# Pair separations and density as two limits of one correlation function

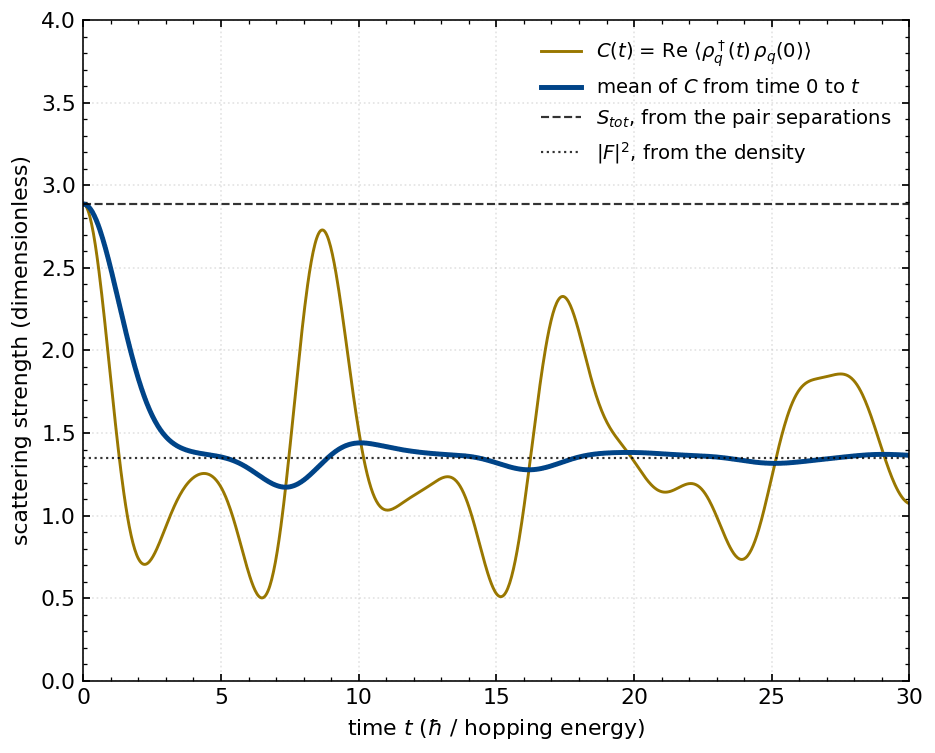

**Figure 1.** Density correlation $C(t)$ (olive) and its running time average (blue) for three noninteracting lattice fermions, two of one spin and one of the other, in their ground state. The open chain has sites $s=0,\ldots,6$, unit hopping and a trap $0.1(s-2.7)^2$; $q=0.9$ per lattice spacing. Horizontal lines: total strength $S_{\rm tot}$ from the pair separations (dashed) and elastic strength $|F|^2$ from the density (dotted).

**Two limits.** With $\rho_q=\sum_j e^{iqs_j}$, where $s_j$ is the site of particle $j$, and excitation energies $\Delta E_n$ in units of the hopping ($\hbar=1$),

$$
C(t)=|F|^2+\sum_{n\neq0}|\langle n|\rho_q|0\rangle|^2\cos(\Delta E_n t).
$$

At $t=0$ all cosines equal one, and the olive curve starts on the line fixed by pair separations. Averaging over long times removes every oscillating term, and the blue curve closes in on the line fixed by the density alone. The total loss of height from the blue curve's start to its long-time limit is therefore the inelastic strength. The spacing of the two horizontal lines gives 1.54, in agreement with an explicit sum over final states; slightly more than half of the scattering is inelastic.

**Revivals.** The olive curve itself does not settle over the interval shown. Dividing $2\pi$ by the time of its first tall maximum after $t=0$ gives an energy of 0.72, close to the spacings of the four lowest one-particle levels: 0.67, 0.73 and 0.78. These nearly equal spacings bring the main oscillations almost back into phase; their inequality lowers and broadens the next two revivals. The running mean turns wherever the olive curve crosses it, because its slope is the difference between the two curves divided by $t$. Each revival thus still lifts the mean, but by less as the averaging time grows.